I want the threshold shift ΔV_T that a forward stress leaves in an insulated-gate nitride transistor, and the conditions under which it equals the overdrive U = V_G − V₂ > 0 above spill-over.

Model

I take a one-dimensional stack of gate, insulator, barrier and GaN, grown along c. The electron gas is a grounded conducting sheet at depth z in the GaN, with a fixed field beneath it. Per unit area, the insulator/barrier interface couples to the gate through C_d and to the channel through C_b:

C_d = ε_d ε₀/t_d,   1/C_b = t_b/(ε_b ε₀) + z/(ε_g ε₀).

Here t denotes thickness and ε relative permittivity; d, b and g label insulator, barrier and GaN.

The interface carries acceptor states of constant density D per area and energy, in a band of width qw, where q is the elementary charge. Their occupation is a sharp step in energy, and they exchange electrons with the channel but not with the gate. I define spill-over, V_G = V₂, as the bias at which the band's lower edge meets the channel Fermi level. The states start empty. After the stress their charge stays frozen while the threshold is read at low bias.

Charge balance

Let φ be the rise of the interface potential from its value at V₂, and σ the magnitude of the trapped charge per area. Fixed charges, polarisation included, cancel in differences, so Gauss's law gives

C_d(V_G − V₂ − φ) = C_b φ + σ.   (1)

If the channel holds electron charge of magnitude Q₂ at V₂, it empties at φ = −Q₂/C_b, whatever σ is. Holding φ at this value in (1) gives

ΔV_T = σ/C_d.   (2)

In equilibrium under stress, σ = C_it min(φ, w), with C_it = q²D.

Dimensional analysis

The five quantities U, w, C_d, C_b and C_it contain two independent dimensions, so f = ΔV_T/U depends on at most three ratios. Two combinations suffice:

γ = C_it/(C_d + C_b),   u = C_d U/[(C_d + C_b)w].

For a partly filled band, (1) gives φ/w = u/(1 + γ). The band is therefore full when u ≥ 1 + γ, and then σ = C_it w. With (2), both cases read

f = γ/max(1 + γ, u).   (3)

Hence f < 1: the overdrive bounds the shift.

State density

For γ ≫ 1 and γ > u − 1, φ falls as 1/γ, so the interface is pinned, and f = 1 − 1/γ + O(1/γ²). In the limit,

σ → C_d(V_G − V₂),   ΔV_T → V_G − V₂.   (4)

Insulator thickness cancels because the stored charge is proportional to C_d and the shift per unit charge to 1/C_d.

For γ ≪ 1 and u ≤ 1, f = γ − γ² + O(γ³). For u > 1 the band instead fills once γ < u − 1, and f = γ/u. On the partly filled branch the crossover is γ = 1, at the density D_× = (C_d + C_b)/q².

Overdrive

The shift is linear in U, with slope γ/(1 + γ), up to

U_f = w(C_d + C_b + C_it)/C_d.

Beyond U_f it stays at C_it w/C_d, which is independent of U and proportional to t_d.

Thickness

I define t_p = ε_d ε₀/(C_it + C_b) and f_∞ = C_it/(C_it + C_b). The partly filled branch becomes

f = f_∞/(1 + t_p/t_d).   (5)

For t_d ≫ t_p, f ≈ f_∞(1 − t_p/t_d). The barrier sets this plateau: f_∞ ≈ 1 − C_b/C_it for C_b ≪ C_it, and f_∞ ≈ (C_it/C_b)(1 − C_it/C_b) in the opposite limit.

The thin limit depends on U, since U_f = w(1 + t_d/t_p). For U ≤ w the band cannot fill, and t_d ≪ t_p gives f ≈ f_∞(t_d/t_p)(1 − t_d/t_p). For U > w it fills below t_f = t_p(U/w − 1). Thickness independence thus needs both t_d ≫ t_p and t_d > t_f. The remaining sensitivity is d ln f/d ln t_d = t_p/(t_p + t_d).

Stress time

For u < 1 + γ, I assume that electrons cross the barrier through a constant conductance G per area, driven by the Fermi-level difference between channel and states. With s the stress time,

dσ/ds = G(φ − σ/C_it).

Eliminating φ with (1) and integrating from σ = 0 gives

ΔV_T(s) = U[γ/(1 + γ)][1 − exp(−s/τ)],   τ = γ(C_d + C_b)/[(1 + γ)G].

For s ≪ τ, ΔV_T ≈ [UGs/(C_d + C_b)][1 − s/(2τ)], whose leading term does not contain D. For s ≫ τ the drift saturates exponentially at fU, which is the full overdrive under pinning.

Numbers for HfO₂/InAlN/GaN

I take U = 1 V and assume ε_d = 20, t_d = 10 nm, ε_b = 10, t_b = 8 nm, z = 2 nm, D = 10¹⁴ cm⁻² eV⁻¹, w = 0.4 V and G = 0.001 A/(V cm²). For GaN I use the compiled value ε_g = 10.4 along c (Ioffe Institute). The results belong to this model.

The capacitances are C_d = 1.77, C_b = 0.892 and C_it = 16.0 μF/cm². Then γ = 6.02 and u = 1.66, so the band is partly filled. The interface potential rises by 0.0948 V, and ΔV_T = 0.857 V, against 0.834 V from the first-order pinning expansion.

The crossovers are D_× = 1.66 × 10¹³ cm⁻² eV⁻¹, U_f = 4.22 V, t_p = 1.05 nm, t_f = 1.57 nm and τ = 2.28 ms. The thick-insulator plateau is 0.947 V. Varying t_d in (3) gives:

t_d (nm)    ΔV_T (V)    σ/q (cm⁻²)
1    0.362    4.00 × 10¹³
5    0.783    1.73 × 10¹³
10    0.857    9.48 × 10¹²
20    0.900    4.97 × 10¹²
40    0.923    2.55 × 10¹²

The first row lies below t_f, where the band is full. From 5 to 40 nm the trapped charge falls by a factor of 6.79, while the shift grows by a factor of 1.18.

The plot below shows ΔV_T from (3) against t_d at U = 1 V, with the other parameters as above. For D = 10¹⁴ cm⁻² eV⁻¹ the band is full below t_f = 1.57 nm, where the shift is proportional to t_d and lies under the partly filled branch (5); above t_f it follows that branch toward the plateau of 0.947 V, just short of the overdrive. At the lower density of 1.0 × 10¹³ cm⁻² eV⁻¹ the band stays full up to a greater thickness, and the shift levels off well below U.

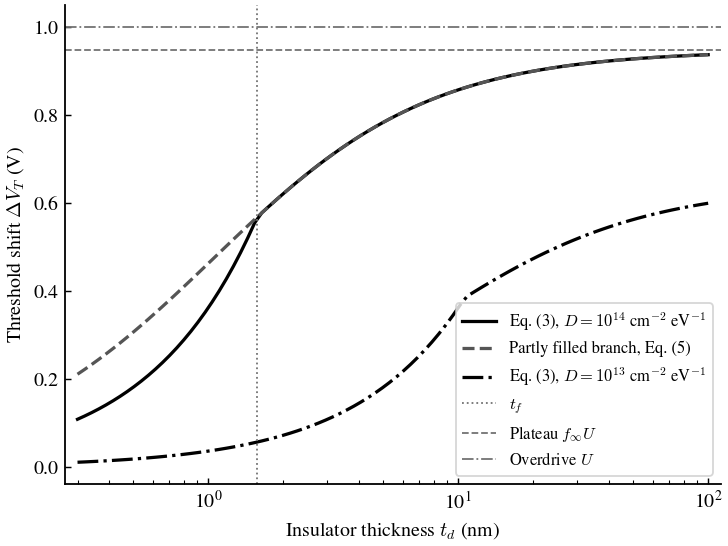

